# Reading two model atoms backwards: from term energies to quadrupole moment and spin coupling

## The problem

Two like, neutral model atoms without spin–orbit coupling meet in a model process plasma. Each is in a $^2P$ term, the same term for both, and their nuclei are held at a separation $R$. Twelve molecular terms arise. Their energies below were made for this exercise; they are rounded and contain scatter. The zero of energy is the pair of separated atoms.

| Singlet term | Energy (meV) | Triplet term | Energy (meV) |
|---|---:|---|---:|
| $^1\Sigma_g^+$, upper | 4.7 | $^3\Sigma_u^+$, upper | 5.8 |
| $^1\Sigma_g^+$, lower | -7.0 | $^3\Sigma_u^+$, lower | -5.6 |
| $^1\Sigma_u^-$ | -6.8 | $^3\Sigma_g^-$ | -5.8 |
| $^1\Pi_g$ | -14.6 | $^3\Pi_g$ | -5.7 |
| $^1\Pi_u$ | -6.9 | $^3\Pi_u$ | -13.3 |
| $^1\Delta_g$ | -5.1 | $^3\Delta_u$ | -3.8 |

The errors of the energies are taken as independent, with mean zero and standard deviation $\sigma=$ 0.1 meV. The separation is $R=$ 5.50 Å with a standard uncertainty $u_R=$ 0.01 Å. It is common to all twelve energies, and its error is independent of theirs.

Three things are sought: the size of the atomic quadrupole moment, the coupling between the two atomic spins, and a shift common to all terms. The Wigner–Witmer rules, together with the order of the two energies where a label occurs twice, decide which energy belongs to which expression of the model, so the rules come first.

## Step 1: derive the symmetry labels

**Conventions.** The molecular axis is $z$. Spin–orbit coupling is absent. Each atom has $N$ electrons, orbital angular momentum $L$, spin $s$ and parity $p=\pm1$. The total spin is $S$, and $\Lambda=|M_1+M_2|$, where $M_1$ and $M_2$ are the orbital projections on atoms A and B. The letters $g$ and $u$ mean even and odd under inversion $i$ of the electron positions through the midpoint. The signs $+$ and $-$ give the behaviour of a $\Sigma$ term under reflection of the electron positions in a plane through the axis.

At a separation where the atoms do not overlap, the molecular states are antisymmetrized products of atomic states. Write them as $|M_1m_1;M_2m_2)$, with spin projections $m_1,m_2$.

**Inversion.** Inversion moves the function of atom A to atom B and that of B to A. It leaves each $M$ unchanged and contributes $p^2=1$. To restore the original order of electrons, one exchanges $N$ electrons with $N$ others, which gives $(-1)^N$:

$$
i\,|M_1m_1;M_2m_2)=(-1)^N|M_2m_2;M_1m_1).
$$

Now couple the spins to total $S$. Exchange of $m_1$ and $m_2$ in the Clebsch–Gordan coefficient gives $(-1)^{2s-S}$. Since $N$ and $2s$ are both even or both odd, $(-1)^{N+2s}=1$, and

$$
i\,|M_1M_2;S)=(-1)^S|M_2M_1;S).
$$

For even $S$, orbital combinations symmetric under the swap $M_1\leftrightarrow M_2$ are $g$, and antisymmetric ones are $u$. For odd $S$ the two letters interchange.

**Counting.** For a given $\Lambda\le 2L$ there are $2L+1-\Lambda$ pairs with $M_1+M_2=\Lambda$. The swap leaves a pair in place if $M_1=M_2=\Lambda/2$. This happens once for even $\Lambda$ and never for odd $\Lambda$. The trace of the swap, which equals the number of symmetric minus antisymmetric combinations, is therefore 1 or 0. For $\Lambda>0$, the states with projections $+\Lambda$ and $-\Lambda$ together form one term.

**Reflection.** An atomic state obeys $\sigma_v|LM\rangle=\eta(-1)^M|L,-M\rangle$, with one sign $\eta=\pm1$ for the whole atomic term. For $\Lambda=0$ the factors of the two atoms multiply to

$$
\eta^2(-1)^M(-1)^{-M}=1,
$$

so $\sigma_v|M,-M;S)=|-M,M;S)$. On these states reflection does the same as the swap. Symmetric combinations are $\Sigma^+$, and antisymmetric ones are $\Sigma^-$.

**The rules.** For like atoms in the same term and even $S$:

- $\Lambda=0$ gives $L+1$ terms $\Sigma_g^+$ and $L$ terms $\Sigma_u^-$.
- Each odd $\Lambda$ gives $2L+1-\Lambda$ terms, half of them $g$ and half $u$.
- Each even $\Lambda>0$ gives $2L+1-\Lambda$ terms, with one more $g$ than $u$.

For odd $S$, interchange $g$ and $u$. The values of $S$ run from 0 to $2s$ in steps of one.

With $L=1$ and $s=1/2$ the rules give the twelve labels in the data table. Had the like atoms been in two different $^2P$ terms, the excitation could sit on A or on B. Inversion exchanges these two sets of states, so each of the six orbital terms for a given $S$ would occur once as $g$ and once as $u$. That would make 24 terms. The table has 12, in agreement with a single shared atomic term.

## Step 2: give each term an energy

**Interaction of the quadrupoles.** Let $Q_m$ be the spherical quadrupole components of an atom, $Q_m=\sum_k q_k r_k^2C_{2m}(\theta_k,\phi_k)$, where $q_k$ are the charges and $C_{2m}=\sqrt{4\pi/5}\,Y_{2m}$. With parallel axes on both atoms, the quadrupole–quadrupole part of the Coulomb energy is

$$
V=\frac{1}{4\pi\varepsilon_0R^5}\Big[6Q_0^AQ_0^B+4\big(Q_1^AQ_{-1}^B+Q_{-1}^AQ_1^B\big)+Q_2^AQ_{-2}^B+Q_{-2}^AQ_2^B\Big].
$$

Within a $P$ term, matrix elements of multipoles of rank above $2L=2$ vanish. The dipole elements vanish by parity, and the net charge is zero. For atoms without overlap, $V$ is thus the whole electrostatic energy in first order.

By the Wigner–Eckart theorem, one number $\kappa$ fixes all matrix elements of $Q_m$. Define $\kappa$ as the value of $Q_0$ in the state $M=1$. Then, with dimensionless angular momentum operators,

$$
Q_0=\kappa(3L_z^2-2),\quad
Q_{\pm1}=\mp\kappa\sqrt{\tfrac32}\,(L_zL_\pm+L_\pm L_z),\quad
Q_{\pm2}=\kappa\sqrt{\tfrac32}\,L_\pm^2 .
$$

It is convenient to use the energy

$$
v=\frac{\kappa^2}{4\pi\varepsilon_0R^5}.
$$

**$\Lambda=2$.** The state $|1,1)$ has energy $6v$.

**$\Lambda=1$.** In the basis $|1,0),|0,1)$ both diagonal elements are $6\cdot1\cdot(-2)v=-12v$. The off-diagonal element is $4(\sqrt3)(-\sqrt3)v=-12v$. The symmetric combination has energy $-24v$, and the antisymmetric one has energy 0.

**$\Lambda=0$.** In the basis $|1,-1),|0,0),|-1,1)$ the matrix is

$$
v\begin{pmatrix}6&12&6\\12&24&12\\6&12&6\end{pmatrix}
=6v\begin{pmatrix}1\\2\\1\end{pmatrix}\begin{pmatrix}1&2&1\end{pmatrix}.
$$

Its eigenvalues are $36v$, 0 and 0. The vector $(1,2,1)$ is symmetric under the swap and belongs to $36v$. One further symmetric combination and the antisymmetric combination have energy 0.

**The rest of the model.** Two further contributions are assumed: a shift $a$ common to all terms, and a spin coupling $J\,\mathbf s_A\cdot\mathbf s_B$ with the same $J$ for all orbital combinations. The spin product has the value

$$
x=\tfrac12\left[S(S+1)-\tfrac32\right],
$$

which is $-3/4$ for $S=0$ and $1/4$ for $S=1$. Each term then has the energy

$$
E=a+wv+xJ,
$$

with the weights $w$ assigned by the symmetry rules:

| Orbital combination | $w$ | $S=0$ | $S=1$ |
|---|---:|---|---|
| $\Lambda=0$, symmetric | 36 | $^1\Sigma_g^+$ | $^3\Sigma_u^+$ |
| $\Lambda=0$, symmetric | 0 | $^1\Sigma_g^+$ | $^3\Sigma_u^+$ |
| $\Lambda=0$, antisymmetric | 0 | $^1\Sigma_u^-$ | $^3\Sigma_g^-$ |
| $\Lambda=1$, symmetric | −24 | $^1\Pi_g$ | $^3\Pi_u$ |
| $\Lambda=1$, antisymmetric | 0 | $^1\Pi_u$ | $^3\Pi_g$ |
| $\Lambda=2$, symmetric | 6 | $^1\Delta_g$ | $^3\Delta_u$ |

Since $v$ is proportional to $\kappa^2$, it is positive for $\kappa\ne0$. The upper of two $\Sigma$ terms with equal labels therefore has $w=36$.

## Step 3: invert the model

All energies have the same standard deviation, so the parameters follow from the least sum of squares

$$
\sum_{k=1}^{12}(E_k-a-w_kv-x_kJ)^2 .
$$

In each spin group the weights $w$ add up to 18, so their mean is 3. The mean of $x$ over all terms is $-1/4$. After subtraction of these means, the columns $w_k-3$ and $x_k+1/4$ are orthogonal to each other, and both are orthogonal to a constant column. The three unknowns separate.

Let

$$
W=36^2+24^2+6^2-6\cdot3^2
$$

be the sum of $(w-3)^2$ over one spin group. The least-squares solution is

$$
\hat v=\frac{1}{2W}\sum_k(w_k-3)E_k,\qquad
\hat J=\bar E_{S=1}-\bar E_{S=0},\qquad
\hat a=\bar E-3\hat v+\tfrac14\hat J,
$$

where bars denote means over the terms named, and $\bar E$ is the mean over all twelve. The expression for $\hat J$ holds because both spin groups contain the same set of weights, so the quadrupole energy cancels from the difference.

The data give

- $\hat v=$ 0.3200 meV,
- $\hat J=$ 1.22 meV,
- $\hat a=$ -6.00 meV.

The positive $\hat J$ places each singlet of the model below the triplet with the same orbital combination.

To find the quadrupole moment, use the Hartree energy $E_h=e^2/(4\pi\varepsilon_0a_0)$, with elementary charge $e$ and Bohr radius $a_0$. The definition of $v$ becomes

$$
\frac{|\kappa|}{ea_0^2}=\sqrt{\frac{\hat v}{E_h}\left(\frac{R}{a_0}\right)^5}.
$$

The result is $|\kappa|=$ 1.194 $ea_0^2$. The sign of $\kappa$ cannot be inferred from these energies, because the model contains $\kappa^2$ alone.

## Step 4: carry the errors through

**Errors of the fitted parameters.** Let $\epsilon_k$ be the error of energy $k$. Since the estimate is linear in the data,

$$
\delta\hat v=\frac{1}{2W}\sum_k(w_k-3)\epsilon_k .
$$

The errors are independent, so their variances add with squared coefficients. The squares of $w_k-3$ sum to $2W$ over the two spin groups. Hence

$$
u_v=\frac{\sigma}{\sqrt{2W}}.
$$

The difference of two means over six terms each has variance $\sigma^2/6+\sigma^2/6$, so

$$
u_J=\frac{\sigma}{\sqrt3}.
$$

The quantities $\bar E$, $\hat v$ and $\hat J$ have uncorrelated errors, because their coefficient vectors are orthogonal. Their contributions to $\hat a$ add as

$$
u_a^2=\sigma^2\left(\frac1{12}+\frac{9}{2W}+\frac1{48}\right).
$$

The numerical values are $u_v=$ 0.0016 meV, $u_J=$ 0.06 meV and $u_a=$ 0.03 meV.

**Correlations.** The estimate $\hat a$ contains $\hat v$ and $\hat J$, so its error is correlated with theirs:

$$
\operatorname{cov}(\hat a,\hat v)=-\frac{3\sigma^2}{2W},\qquad
\operatorname{cov}(\hat a,\hat J)=\frac{\sigma^2}{12}.
$$

These terms matter when parameters are combined. Take the energy $a-3J/4$ of a singlet with $w=0$. Its variance is

$$
u_a^2+\tfrac9{16}u_J^2-\tfrac32\operatorname{cov}(\hat a,\hat J)
=\sigma^2\left(\frac16+\frac9{2W}\right).
$$

The standard uncertainty is 0.041 meV. Without the covariance one would obtain 0.054 meV, which is too large.

**Error of the quadrupole moment.** Take the logarithm of $|\kappa|\propto v^{1/2}R^{5/2}$ and differentiate:

$$
\frac{\delta|\kappa|}{|\kappa|}=\frac12\frac{\delta v}{v}+\frac52\frac{\delta R}{R}.
$$

To first order in the errors, and with independent errors of $v$ and $R$,

$$
\frac{u_\kappa}{|\kappa|}=\sqrt{\left(\frac{u_v}{2\hat v}\right)^2+\left(\frac{5u_R}{2R}\right)^2}.
$$

The energies contribute 0.26 percent and the separation 0.45 percent. Together they give

$$
u_\kappa=
$$

0.006 $ea_0^2$. The separation makes the larger contribution here, so an exact value of $R$ would reduce the error more than the removal of all scatter from the energies would.

**A wrong zero of energy.** Add the same offset $\delta$ to all twelve energies. Since the coefficients $w_k-3$ sum to zero, $\hat v$ does not change. The difference of means $\hat J$ does not change either. The offset enters $\hat a$ in full, and $|\kappa|$ is unaffected.

## Step 5: test the model and the labels

The fitted energies, in meV, are:

| $w$ | Fit, $S=0$ | Fit, $S=1$ |
|---:|---:|---:|
| 36 | 4.61 | 5.83 |
| 6 | -4.99 | -3.77 |
| 0 | -6.91 | -5.69 |
| −24 | -14.59 | -13.37 |

Form $\chi^2$ as the sum of squared residuals divided by $\sigma^2$. Twelve data and three fitted parameters leave nine degrees of freedom. For normally distributed errors, $\chi^2$ has mean 9 and standard deviation $\sqrt{18}$. The fit gives $\chi^2=$ 6.8, within two standard deviations of the mean, so the scatter is compatible with the stated $\sigma$.

The term energy $E$ is plotted against the weight $w$ at the fixed separation $R=$ 5.50 Å, with the data as points and the fitted model as one line for each total spin. The two lines share the slope $\hat v$, and the triplet line lies above the singlet line by $\hat J=$ 1.22 meV at every $w$.

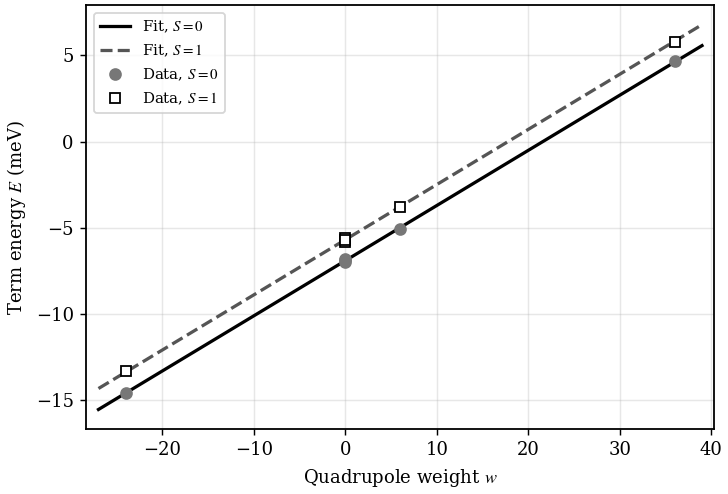

Now suppose that the interchange of $g$ and $u$ for odd $S$ is overlooked in the $\Pi$ terms. Then $^3\Pi_g$ receives $w=-24$ and $^3\Pi_u$ receives $w=0$. A new least-squares fit with these weights gives $\chi^2=$ 1.1 × 10⁴, more than a hundred times the former value. It also changes $\hat v$ to 0.271 meV, a shift of more than ten times $u_v$. The stated uncertainty covers scatter in the energies and does not cover a wrong symmetry label.

**Inferred parameters.** Under the premises of no spin–orbit coupling, quadrupole energy in first order, a common shift and one spin coupling, the data yield

- $|\kappa|=$ 1.194 ± 0.006 $ea_0^2$,
- $J=$ 1.22 ± 0.06 meV,
- $a=$ -6.00 ± 0.03 meV.

The values of $J$ and $a$ belong to the separation at which the energies were given.